# Equilibrium para fraction and singlet order of hydrogen

## Premises and conventions

- The molecule is a rigid linear rotor with two identical nuclei, in an ideal gas. Level $J$ has $2J+1$ rotational states and energy $E_J=k_B\theta J(J+1)$. Here $\theta=\hbar^2/(2k_B\mu r^2)$, with reduced mass $\mu$ and bond length $r$.
- The electronic and vibrational state is fixed and symmetric under exchange of the nuclei. Exchange reverses the molecular axis, so it multiplies the rotational function $Y_{Jm}$ by $(-1)^J$.
- There is no applied field, and the energy does not depend on the nuclear spins.
- Thermal equilibrium at temperature $T$ includes the transfer of population between even and odd $J$.
- The nuclei of H₂ are spin-1/2 fermions. Spin operators are in units of $\hbar$.

Define
$$t=\theta/T,\qquad q=e^{-2t},$$
so that the Boltzmann factor of level $J$ is $q^{J(J+1)/2}$. Numbers refer to a model rotor with an assumed $\theta$ = 85 K.

## Spin states and exchange

Two spins 1/2 couple to a singlet ($I=0$, one state) and a triplet ($I=1$, three states). The product $\mathbf I_1\cdot\mathbf I_2$ has the eigenvalue $\tfrac12[I(I+1)-\tfrac32]$, which is $-3/4$ on the singlet and $1/4$ on the triplet. The projectors are therefore
$$P_S=\tfrac14-\mathbf I_1\cdot\mathbf I_2,\qquad P_T=\tfrac34+\mathbf I_1\cdot\mathbf I_2 , \tag{1}$$
where a pure number stands for that multiple of the unit operator.

The singlet is odd and the triplet even under exchange of the spins. The total state must be odd. Hence even $J$ goes with the singlet (**para**) and odd $J$ with the triplet (**ortho**).

## The ten-state model

The smallest set of levels that contains both spin symmetries is $J=0,1$. Of its $4\times4=16$ products of rotational and spin states, ten are odd under exchange:

| Level | Rotational states | Spin states | Allowed states | Boltzmann factor |
|---|---|---|---|---|
| $J=0$, para | 1 | 1 | 1 | $1$ |
| $J=1$, ortho | 3 | 3 | 9 | $q$ |

The partition function is $1+9q$. With $\Pi_J$ the projector on rotational level $J$, the canonical density operator is
$$\rho_{\rm tot}=\frac{\Pi_0\otimes P_S+q\,\Pi_1\otimes P_T}{1+9q}.$$

Trace over the rotation, using $\operatorname{Tr}\Pi_J=2J+1$, and insert (1):
$$\rho=\frac{P_S+3qP_T}{1+9q}=\frac14-\frac{1-3q}{1+9q}\,\mathbf I_1\cdot\mathbf I_2 .$$

The **para fraction** $x$ is the singlet population, $\operatorname{Tr}(\rho P_S)$. The **singlet order** $\eta$ is the singlet population minus the mean population of the three triplet states. With the subscript 01 for the levels kept,
$$x_{01}=\frac1{1+9q},\qquad \eta_{01}=\frac{1-3q}{1+9q}=\frac{4x_{01}-1}{3}. \tag{2}$$

Consequences of (2):

- As $T\to0$, $x_{01}\to1$ and $\eta_{01}\to1$: a pure singlet.
- Para and ortho are equally abundant at $q=1/9$, that is at $T=\theta/\ln3$ = 77.4 K.
- The singlet order changes sign at $q=1/3$, that is at $T=2\theta/\ln3$ = 155 K.
- As $T\to\infty$, all ten states are equally populated, so $x_{01}\to1/10$ and $\eta_{01}\to-1/5$.

## The general statement

Keep all levels and define
$$Z_e=\sum_{J\ \rm even}(2J+1)e^{-tJ(J+1)}=1+5q^3+9q^{10}+\dots,$$
$$Z_o=\sum_{J\ \rm odd}(2J+1)e^{-tJ(J+1)}=3q+7q^6+11q^{15}+\dots$$

Each even level carries $P_S$ and each odd level $P_T$. The same partial trace gives $\rho=(Z_eP_S+Z_oP_T)/(Z_e+3Z_o)$, so
$$\boxed{\,x=\frac{Z_e}{Z_e+3Z_o},\qquad \rho=\frac14-\eta\,\mathbf I_1\cdot\mathbf I_2,\qquad \eta=\frac{4x-1}{3}=\frac{Z_e-Z_o}{Z_e+3Z_o}\,} \tag{3}$$

The ten-state model is the case $Z_e=1$, $Z_o=3q$. It has the same operator form and the same relation between $\eta$ and $x$ as the full rotor; the higher levels change the value of $x$. Subtracting (2) from (3) and expanding at low temperature,
$$x-x_{01}=45q^4+O(q^5).$$
The leading term comes from $J=2$.

For Cartesian components $a,b$, the operator in (3) gives
$$\langle I_{1a}\rangle=\langle I_{2a}\rangle=0,\qquad \langle I_{1a}I_{2b}\rangle=-\frac{\eta}{4}\,\delta_{ab}.$$
Singlet order is thus an isotropic correlation of the two spins, with no magnetisation. It vanishes at $x=1/4$, where the four spin states are equally populated.

## The approach to 1/4

Put $Z=Z_e+Z_o$ and $\Delta=Z_e-Z_o$. Then
$$\eta=\frac{\Delta}{2Z-\Delta},\qquad x=\frac14+\frac34\,\eta . \tag{4}$$

**A finite ladder misses the limit.** Keep $J\le L$ and let $T\to\infty$. Then $Z=(L+1)^2$ and $\Delta=(-1)^L(L+1)$, so
$$\eta\to\frac{(-1)^L}{2(L+1)-(-1)^L}.$$
This is $-1/5$ for $L=1$ and is nonzero for every finite $L$.

**The full rotor stays above 1/4.** Jacobi's identity, valid for $|q|<1$, reads
$$\Delta=\sum_{J=0}^\infty(-1)^J(2J+1)q^{J(J+1)/2}=\prod_{n=1}^\infty(1-q^n)^3 .$$
Each factor is positive and the product converges to a positive value. Hence $\eta>0$ and $x>1/4$ at every finite temperature. The sign change in (2) is a result of the truncation.

**Rate of approach.** Put $u=J+\tfrac12$, so that $(-1)^J=\sin\pi u$ and $J(J+1)=u^2-\tfrac14$. The summand is even in $u$, which allows the sum to run over all integers:
$$\Delta=e^{t/4}\sum_{J=-\infty}^{\infty}u\,\sin(\pi u)\,e^{-tu^2}.$$
The summand is smooth and decays as a Gaussian, so Poisson's summation formula applies. With
$$\int_{-\infty}^{\infty}u\sin(au)\,e^{-tu^2}du=\frac{\sqrt\pi\,a}{2t^{3/2}}\,e^{-a^2/4t},$$
taken at the odd multiples $a=(2k+1)\pi$, it gives
$$\Delta=e^{t/4}\left(\frac\pi t\right)^{3/2}\sum_{k=0}^\infty(-1)^k(2k+1)\,e^{-\pi^2(2k+1)^2/4t}. \tag{5}$$

As $t\to0$ the term $k=0$ dominates, and $Z$ is asymptotic to $\int_0^\infty(2J+1)e^{-tJ(J+1)}dJ=1/t$. Equation (4) becomes
$$\eta\sim\frac{\pi^{3/2}}{2}\sqrt{\frac T\theta}\;\exp\!\left(-\frac{\pi^2T}{4\theta}\right),\qquad T/\theta\to\infty. \tag{6}$$
The para fraction therefore tends to $1/4$, the singlet's share of the four spin states, and the excess falls exponentially with $T$.

## Numbers

The table compares the ten-state model (2) with the full rotor (3), whose sums are carried to $J=31$.

| $T$ (K) | $x_{01}$ | $x$ | $\eta_{01}$ | $\eta$ |
|---|---|---|---|---|
| 20 | 0.9982 | 0.9982 | 0.998 | 0.998 |
| 50 | 0.7690 | 0.7691 | 0.692 | 0.692 |
| 77 | 0.5026 | 0.5043 | 0.337 | 0.339 |
| 150 | 0.2566 | 0.2855 | 0.00876 | 0.0473 |
| 300 | 0.1638 | 0.2506 | −0.115 | 8.44 × 10⁻⁴ |

In the first three rows the two para fractions agree to within 1 %. In the last row the ten-state model has the wrong sign of $\eta$.

The two curves of the para fraction against temperature, drawn for $\theta$ = 85 K, fall together from 1 to about $1/2$ and then separate. The full rotor (3) levels off at $1/4$ from above. The ten-state model (2) crosses $1/4$ at 155 K, where $\eta_{01}$ changes sign, and continues towards $1/10$.

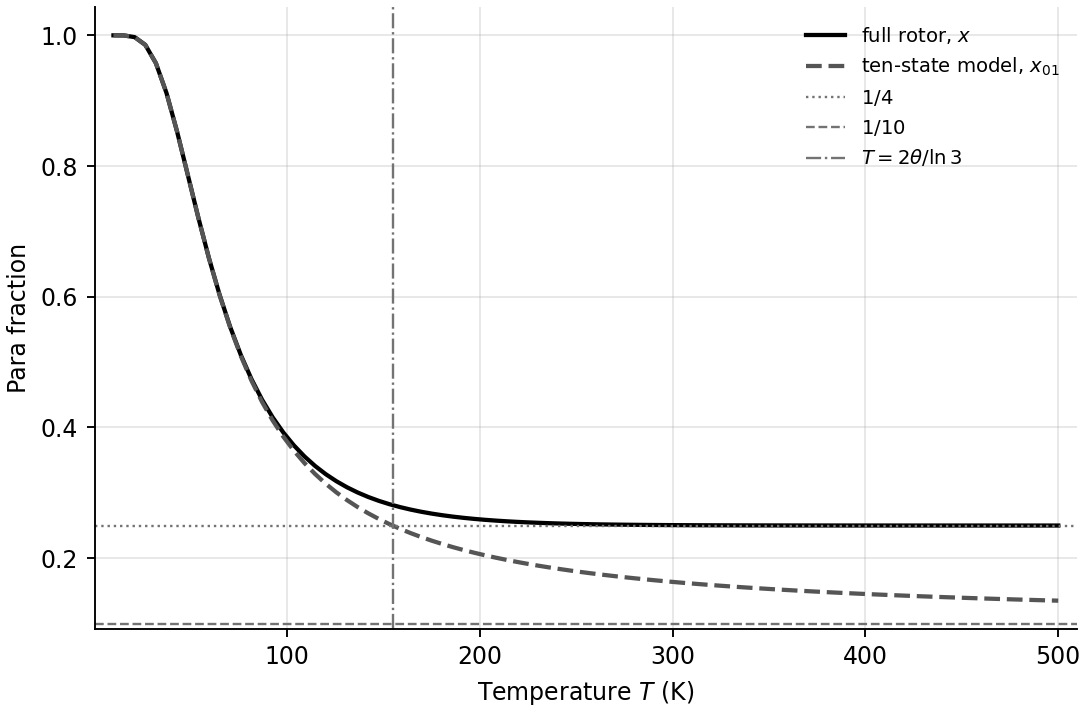

At 300 K the sums are $Z_e$ = 1.9446 and $Z_o$ = 1.9381. The term $k=0$ of (5) gives $\Delta$ = 0.00655. By (4), $x$ exceeds $1/4$ by 6.33 × 10⁻⁴ and $\eta$ = 8.44 × 10⁻⁴. The asymptotic form (6) gives $\eta\approx$ 8.64 × 10⁻⁴.

## Deuterium

The nuclei of D₂ are spin-1 bosons, so the total state is even under exchange. The nine spin product states $|m_1m_2\rangle$ include three with $m_1=m_2$, which are symmetric. The other six form three symmetric and three antisymmetric combinations. Even $J$ thus has spin weight 6 and odd $J$ has weight 3:
$$x_{\rm even}=\frac{6Z_e}{6Z_e+3Z_o}=\frac23+\frac{2\Delta}{3(2Z_e+Z_o)} .$$

The model with $J=0,1$ now has $6+9=15$ states and gives $x_{\rm even}=2/(2+3q)$. For the full rotor $\Delta>0$ and $\Delta/Z\to0$, so $x_{\rm even}$ tends to $2/3$ from above.

With an assumed nuclear mass ratio of 2 at the same bond length, $\theta$ becomes 42.5 K. At 300 K the even-$J$ fraction of this model exceeds $2/3$ by 1.77 × 10⁻⁷.